\section*{Bremmer series and transmission bound: dropping the real potential}

\paragraph{Setup.}
An electron (mass $m$, energy $E$, time factor $e^{-iEt/\hbar}$) arrives from $x=-\infty$. Let $k=\sqrt{2m(E-V)}/\hbar$ be real, positive, continuous and piecewise smooth, with $k(-\infty)=\kappa>0$ and $k=k_0$ for $x\ge0$. Put $\phi=\int_0^xk\,dx$, $g=k'/2k$ and $\Theta=\int|g|\,dx<\infty$. The definitions
\begin{equation}
\psi=k^{-1/2}(a_+e^{i\phi}+a_-e^{-i\phi}),\qquad
\psi'=ik^{1/2}(a_+e^{i\phi}-a_-e^{-i\phi})
\end{equation}
turn $\psi''+k^2\psi=0$ into
\begin{equation}\label{amp}
a_\pm'=g\,a_\mp e^{\mp2i\phi}.
\end{equation}
Impose $a_+(-\infty)=1$, $a_-(0)=0$, and write $r_0=a_-(-\infty)$, $\tau=a_+(0)$. Iteration from $a_+=1$, $a_-=0$ gives the Bremmer series for $r_0$, with first term $-\int g\,e^{2i\phi}dx$.

\paragraph{Where real $k$ enters.}
First, $|e^{2i\phi}|=1$. The terms are therefore bounded by those generated by $A'=|g|B$, $B'=-|g|A$, with $A(-\infty)=1$, $B(0)=0$. These sum to $B(-\infty)=\tan\Theta$, so the series converges for $\Theta<\pi/2$, that is, $\int|k'/k|\,dx<\pi$.

Second, the flux $T=|a_+|^2-|a_-|^2=1-R$ is constant, $R$ being the reflectivity. Set $|a_+|=\sqrt T\cosh\theta$, $|a_-|=\sqrt T\sinh\theta$. Equation~\eqref{amp} gives $|\theta'|\le|g|$, hence
\begin{equation}\label{bound}
T=\operatorname{sech}^2\theta(-\infty)\ge\operatorname{sech}^2[\Theta+\theta(0)].
\end{equation}
Here $\theta(0)=0$, so $T\ge\operatorname{sech}^2\Theta$.

\paragraph{First correction.}
Let the region $x>0$ absorb: $V\to V-i\Gamma$, with constant $\Gamma>0$. There $\psi\propto e^{i\tilde kx}$, with $\tilde k=k_0\sqrt{1+i\gamma}$, $\operatorname{Im}\tilde k>0$ and $\gamma=2m\Gamma/\hbar^2k_0^2$. Matching $\psi'/\psi$ at $x=0$ changes the boundary condition to
\begin{equation}
\frac{a_-(0)}{a_+(0)}=\rho=\frac{k_0-\tilde k}{k_0+\tilde k}=-\frac{i\gamma}{4}+O(\gamma^2).
\end{equation}
For $x<0$, $k$ stays real, so the old solution $(a_+,a_-)$ has a partner $(a_-^*,a_+^*)$. Adding the partner with weight $\beta=\rho\tau/\tau^*$ meets the new condition. The reflection amplitude becomes
\begin{equation}\label{refl}
r=\frac{r_0+\beta}{1+\beta r_0^*}=r_0-\frac{i\gamma}{4}\tau^2+O(\gamma^2),
\end{equation}
and $R_0=|r_0|^2$ shifts at first order by
\begin{equation}\label{shift}
\delta R=\frac{\gamma}{2}\operatorname{Im}(r_0^*\tau^2).
\end{equation}
With $B(0)=|\rho|A(0)$, the majorant becomes $\tan(\Theta+\arctan|\rho|)$; the iteration converges for $\Theta+\arctan|\rho|<\pi/2$.

Now $T=1-R$ is the absorbed flux. Equation~\eqref{bound} still holds, with $\tanh\theta(0)=|\rho|$:
\begin{equation}\label{new}
T\ge\operatorname{sech}^2(\Theta+\operatorname{artanh}|\rho|)
=\operatorname{sech}^2\Theta\left[1-\frac{\gamma}{2}\tanh\Theta+O(\gamma^2)\right].
\end{equation}
The old bound can fail: $\Theta=0$ gives $T=1-|\rho|^2<1$.

\paragraph{Size for a model of Cu(100).}
Assume the free-electron mass and a truncated image potential: $V=-C/z$ for $x<0$, and $V=-V_0-i\Gamma$ for $x>0$. Here $z=z_0-x$, $z_0=C/V_0$ and $C=q_e^2/16\pi\epsilon_0$, with $q_e$ the elementary charge. The compiled work function, 4.73~eV (Patra 2017), plus an assumed Fermi energy of 7~eV gives $V_0=11.73$~eV. Assume $\Gamma=1$~eV. Since $k$ is monotonic, $\Theta=\frac14\ln(1+V_0/E)$; also $\gamma=\Gamma/(E+V_0)$.

The wave outgoing into the vacuum is the Whittaker function $u=W_{-i\eta,1/2}(-2i\kappa z)$, with $\eta=-mC/\hbar^2\kappa$. It is proportional to the partner minus $r_0^*$ times the old solution, so its ratio $a_+/a_-$ at $x=0$ is
\begin{equation}
w=\left.\frac{ik_0u+du/dx}{ik_0u-du/dx}\right|_{x=0}=-\frac{r_0^*\tau}{\tau^*}.
\end{equation}
Thus $R_0=|w|^2$ and $r_0^*\tau^2=-w(1-|w|^2)$, while \eqref{refl} gives $R=|\rho-w^*|^2/|1-\rho w|^2$.

At $E=2$~eV above the vacuum level, $\Theta=0.482$ and $\gamma=0.0728$; both convergence conditions hold. Equation~\eqref{shift} yields
\begin{equation}
R_0=0.0233,\qquad \delta R=-0.0048,
\end{equation}
against $R-R_0=-0.0044$ to all orders in $\gamma$. At first order, absorption lowers the model's reflectivity by 21\% of its value. The lower bound \eqref{new} on $T$ drops by 1.6\% of its value, from 0.800 to 0.787.

The absorption $\Gamma$ is varied in the figure at fixed $E=2$~eV and $V_0=11.73$~eV, to compare the full reflectivity $R$ with the first-order result $R_0+\delta R$. Both fall from $R_0=0.0233$ and are still close at the assumed $\Gamma=1$~eV. For stronger absorption the full curve flattens, and the first-order line increasingly overstates the drop.

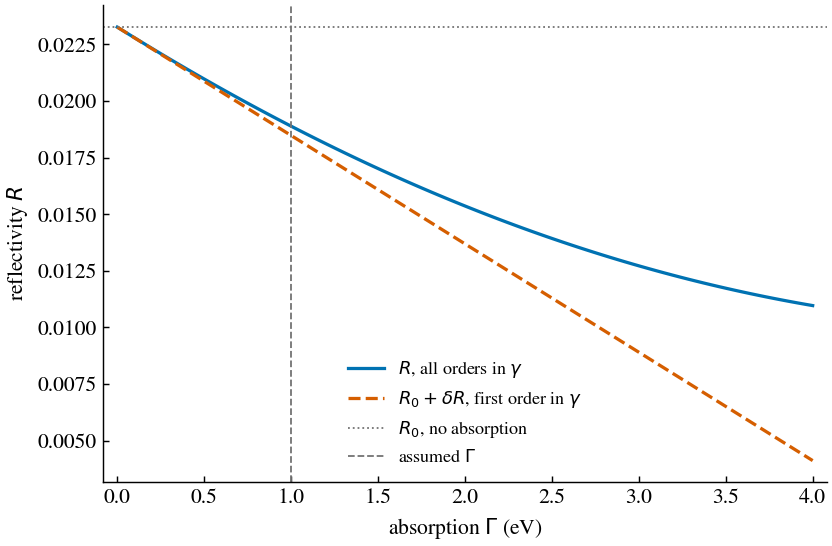

